# Appendix A. Time saved by a current ramp in through-mask plating: limits and scaling

## A.1 Model and basic result

A pillar grows from the floor of a straight-walled resist cavity of depth $L$. Its height $h(t)$ runs from 0 to $H\le L$. The premises are:

1. The front is flat. Metal ions cross the cavity by one-dimensional diffusion with a constant coefficient $D$, without migration or convection.
2. The flux into the mouth, per unit cavity area, is $D(c-c_m)/d$, where $c$ is the bulk concentration and $c_m$ that at the mouth. This defines the external diffusion length $d$, taken as constant.
3. Ions of charge number $z$ deposit with unit current efficiency as dense metal of molar volume $V$.
4. The concentration profile is quasi-steady, and metal stored in the liquid is left out of the balance. Section A.6 lifts this premise.

The current density $j$ refers to the cavity area and is positive for deposition. The two diffusion resistances add in series, so with $\Lambda=L+d$, surface concentration $c_s$ and Faraday constant $F$,

$$j=\frac{zFD(c-c_s)}{\Lambda-h},\qquad j_{\lim}(h)=\frac{zFDc}{\Lambda-h}. \tag{A1}$$

Call a current safe if $j\le f j_{\lim}(h)$ for a chosen fraction $0<f<1$. Faraday's law gives $\dot h=Vj/(zF)$. The plating time is $\int dh/\dot h$, so the fastest safe schedule is the ramp $j=fj_{\lim}(h)$, for which $\dot h=fVDc/(\Lambda-h)$. Because $j_{\lim}$ rises with $h$, the largest safe constant current is $j_0=fj_{\lim}(0)$. The ramp and the constant current take

$$t_r=\frac{H(L+d-H/2)}{fVDc},\qquad t_c=\frac{H(L+d)}{fVDc}. \tag{A2}$$

The absolute and fractional savings are

$$\Delta t=t_c-t_r=\frac{H^2}{2fVDc},\qquad S=\frac{\Delta t}{t_c}=\frac{H}{2(L+d)}. \tag{A3}$$

Thus $\Delta t$ is independent of $L$ and $d$, while $S$ is independent of $f$, $V$, $D$ and $c$. Since $H\le L$, the saving obeys $S\le 1/2$. Equality requires $H=L$ and $d=0$, where the final current diverges.

## A.2 Dimensionless groups

The eight quantities $t,H,L,d,D,c,V,f$ involve three dimensions: length, time and amount of substance. Buckingham's theorem leaves five groups,

$$\frac{Dt}{L^2},\qquad a=\frac HL,\qquad b=\frac dL,\qquad f,\qquad \varepsilon=Vc .$$

Here $\varepsilon$ is the volume of metal dissolved in unit volume of bath. In (A2) the groups collapse into one filling fraction and one time scale:

$$x=\frac H\Lambda=\frac{a}{1+b},\qquad \tau=\frac{\Lambda^2}{f\varepsilon D},$$

$$\frac{t_c}{\tau}=x,\qquad \frac{t_r}{\tau}=x-\frac{x^2}{2},\qquad S=\frac x2. \tag{A4}$$

Integrating the growth law gives $(1-h/\Lambda)^2=1-2t/\tau$. The ramp is therefore $j(t)=j_0(1-2t/\tau)^{-1/2}$, and its ratio of final to initial current is $G=1/(1-x)$.

## A.3 Geometric limits

**Filling fraction.** Eliminating $x$ gives $S=\tfrac12(1-1/G)$. For shallow filling, $x\ll1$,

$$S=\tfrac12(G-1)-\tfrac12(G-1)^2+\dots$$

For deep filling, $x\to1$, the saving falls short of $1/2$ by $1/(2G)$, so each halving of the shortfall needs twice the ratio of final to initial current. The asymptotes $(G-1)/2$ and $1/2$ cross at $G=2$, where $x=1/2$ and $S=1/4$.

**External length.** Expanding $S=a/[2(1+b)]$ gives

$$S=\frac a2\,(1-b+\dots)\quad(b\ll1),\qquad S=\frac{a}{2b}\Big(1-\frac1b+\dots\Big)\quad(b\gg1).$$

The leading terms cross at $d=L$, where the saving is half its value at $d=0$.

The ramp time has a different crossover, at $d=L-H/2$, where the external length equals the unfilled depth averaged over height. Well below it, $t_r$ scales as $L^2$ at fixed $a$. Well above it, $t_r$ scales as $Hd$.

A third crossover compares two ways of saving time. Removing the external resistance, and raising the constant current to its new safe value, saves the fraction $d/\Lambda$. The ramp saves more than this when $d<H/2$.

## A.4 The fraction of the limiting current

Both times scale as $1/f$. They diverge as $f\to0$, and as $f\to1$ they approach their minima with a leading relative excess $1-f$.

By (A1), the ramp holds $c_s=(1-f)c$ throughout, whereas the constant current lets $c_s/c=1-f(1-h/\Lambda)$ rise. For an ideal solution at temperature $T$, with gas constant $R$, the Nernst equation gives the magnitude of the concentration overpotential on the ramp:

$$\Delta E=-\frac{RT}{zF}\ln(1-f)=\frac{RT}{zF}\Big(f+\frac{f^2}{2}+\dots\Big).$$

It is linear at small $f$, passes $RT/(zF)$ at $f=1-1/e$, and diverges logarithmically as $f\to1$.

## A.5 Restricted ramps

**A current ceiling.** Impose $j\le rj_0$ with $r\ge1$. For $r\ge G$ the ramp is unaffected. For $r<G$ it meets the ceiling at $h/\Lambda=x_*=1-1/r$ and continues at constant current. Then $t/\tau=x_*-x_*^2/2+(x-x_*)/r$, and

$$S_{\rm cap}=\frac x2-\frac{(x-x_*)^2}{2x}. \tag{A5}$$

Just below $r=G$ the loss is quadratic in $1/r-1/G$. Near $r=1$,

$$S_{\rm cap}=(r-1)-\Big(1+\frac1{2x}\Big)(r-1)^2+\dots$$

The initial line meets the plateau $x/2$ at $r=1+x/2$.

**A staircase.** Plate $N$ stages of height $\Lambda\xi_i$, each at the largest constant current safe at its start. With $\sum_i\xi_i=x$,

$$\frac t\tau=\sum_i\xi_i\Big(1-\sum_{k<i}\xi_k\Big)=x-\frac{x^2}{2}+\frac12\sum_i\xi_i^2 .$$

By the Cauchy–Schwarz inequality, equal heights minimise the last sum, giving

$$S_N=\frac x2\Big(1-\frac1N\Big). \tag{A6}$$

Two stages recover half of the saving, and the relative shortfall decays as $1/N$.

## A.6 Metal stored in the liquid

Drop premise 4. Take the liquid to be at rest, the external layer to be an extension of the cavity with the same cross-section, and $\varepsilon<1$. Let $y$ run from the bulk, $y=0$, to the front, $y=\ell=\Lambda-h$. The depletion $w(y,t)$, defined as $c$ minus the local concentration, starts from zero and obeys

$$\partial_tw=D\,\partial_y^2w,\qquad w(0,t)=0,\qquad D\,\partial_yw\big|_{\ell}=-\dot\ell\,\Big(\frac1V-c+w_s\Big),$$

where $w_s=w(\ell,t)$. The last condition is the metal balance at the front, including the ions that the front overtakes.

Define the ramp by $w_s=fc$, and call its duration $t_w$. The reference time $t_c$ at current $j_0$ is unchanged, because Faraday's law fixes it. For the moment $M=\int_0^\ell yw\,dy$, integration by parts gives

$$\dot M=-\Big(\frac1V-c\Big)\ell\dot\ell-Dw_s .$$

Integrating up to $\ell=\Lambda(1-x)$ yields

$$t_w=(1-\varepsilon)\,t_r-\frac{VM}{f\varepsilon D}.$$

The maximum principle gives $0\le w\le fc$, so the front advances. The linear profile $fcy/\ell$ then rises with time at each $y$ and, by the comparison principle, bounds $w$ from above. Hence $0\le M\le fc\ell^2/3$, and the saving $S_w=1-t_w/t_c$ satisfies

$$\varepsilon\Big(1-\frac x2\Big)\le S_w-\frac x2\le\varepsilon\Big(1-\frac x2\Big)+\frac{f\varepsilon(1-x)^2}{3x}. \tag{A7}$$

The ratio of the diffusion time $\Lambda^2/D$ to $\tau$ is $f\varepsilon$. As $\varepsilon\to0$ at fixed $x<1$, the profile therefore becomes linear, and the upper bound is the leading correction to (A3).

The last term of (A7) equals the geometric saving $x/2$ at

$$x_s=\frac{q}{1+q},\qquad q=\sqrt{\frac{2f\varepsilon}{3}}.$$

For small $\varepsilon$ this height lies within the linear-profile regime, since $x_s/(f\varepsilon)$ grows as $\varepsilon^{-1/2}$.

For $\varepsilon\ll1$ and $x\ll f\varepsilon$ the depletion does not reach the bulk boundary. The Cottrell flux $fc\sqrt{D/(\pi t)}$ then gives $t_w=\pi H^2/(4f^2\varepsilon^2D)$ at leading order. This crosses the quasi-steady time $x\tau$ at $x=4f\varepsilon/\pi$.

## A.7 Numbers for a copper pillar

Take a pillar of height 100 µm in resist of depth 120 µm. The copper deposit and its bath are represented by a model with these assumed parameters: $z$ = 2, $V$ = 7 cm³/mol, $D$ = 5 × 10⁻¹⁰ m²/s, $c$ = 800 mol/m³, $d$ = 30 µm, $f$ = 0.5 and $T$ = 300 K. The results below are the model's.

The groups are $a$ = 0.833, $b$ = 0.250, $x$ = 0.667 and $\varepsilon$ = 0.00560. The scale $\tau$ is 268 min, against a diffusion time of 45 s. The ramp rises from 25.7 to 77.2 mA/cm² at a concentration overpotential of 8.96 mV. It shortens plating from 179 to 119 min, a saving of 33.3 %.

The table adds three further assumed external lengths. In every row $\Delta t$ is 59.5 min.

| $d$ (µm) | $t_c$ (min) | $t_r$ (min) | $S$ (%) | $G$ |
|---|---|---|---|---|
| 3 | 146.4 | 86.9 | 40.7 | 5.35 |
| 30 | 178.6 | 119.0 | 33.3 | 3 |
| 120 | 285.7 | 226.2 | 20.8 | 1.71 |
| 600 | 857.1 | 797.6 | 6.94 | 1.16 |

As $d\to0$ the saving tends to 41.7 %. The three crossovers in $d$ lie at $H/2$ = 50 µm, $L-H/2$ = 70 µm and $L$ = 120 µm. The base case, $d$ = 30 µm, is below all three, so its ramp saves more than removal of the external resistance would.

Over what range of $d$ is the ramp the better way to save time? The plot compares its saving $S$ with the fraction $d/\Lambda$ saved by removing the external resistance, at fixed $H$ = 100 µm and $L$ = 120 µm. The ramp stays near its limit of 41.7 % at small $d$, is overtaken at $d=H/2$, and has lost half of its saving by $d=L$.

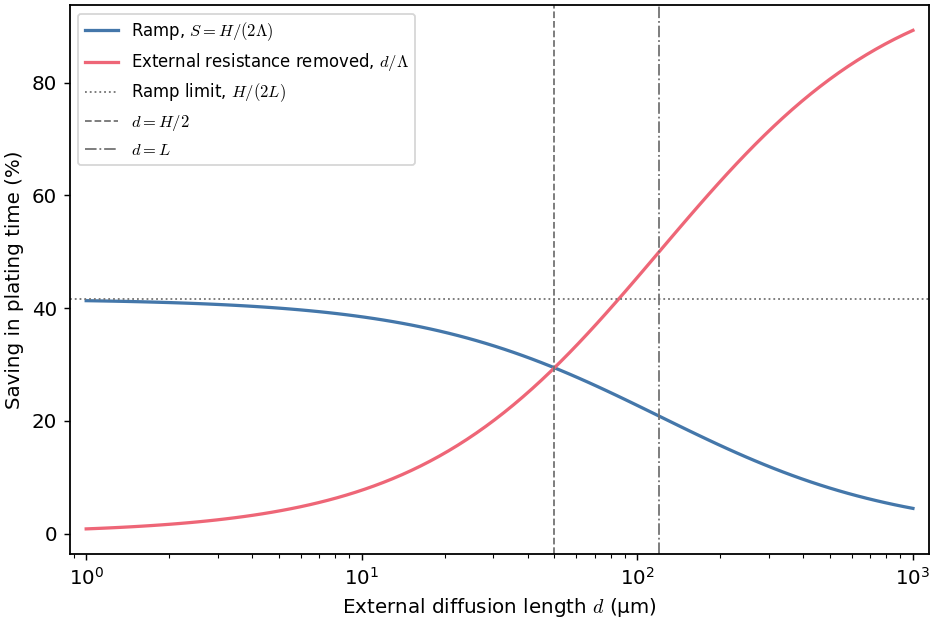

In the base case, an assumed ceiling $r$ = 2 leaves a saving of 31.2 %. An assumed staircase of 4 equal stages leaves 25 %. By (A7), stored metal raises the saving of the full ramp by between 0.373 and 0.389 percentage points. The two storage crossovers lie at heights $x_s\Lambda$ = 6.21 µm and $4f\varepsilon\Lambda/\pi$ = 0.535 µm, both below a tenth of the pillar height.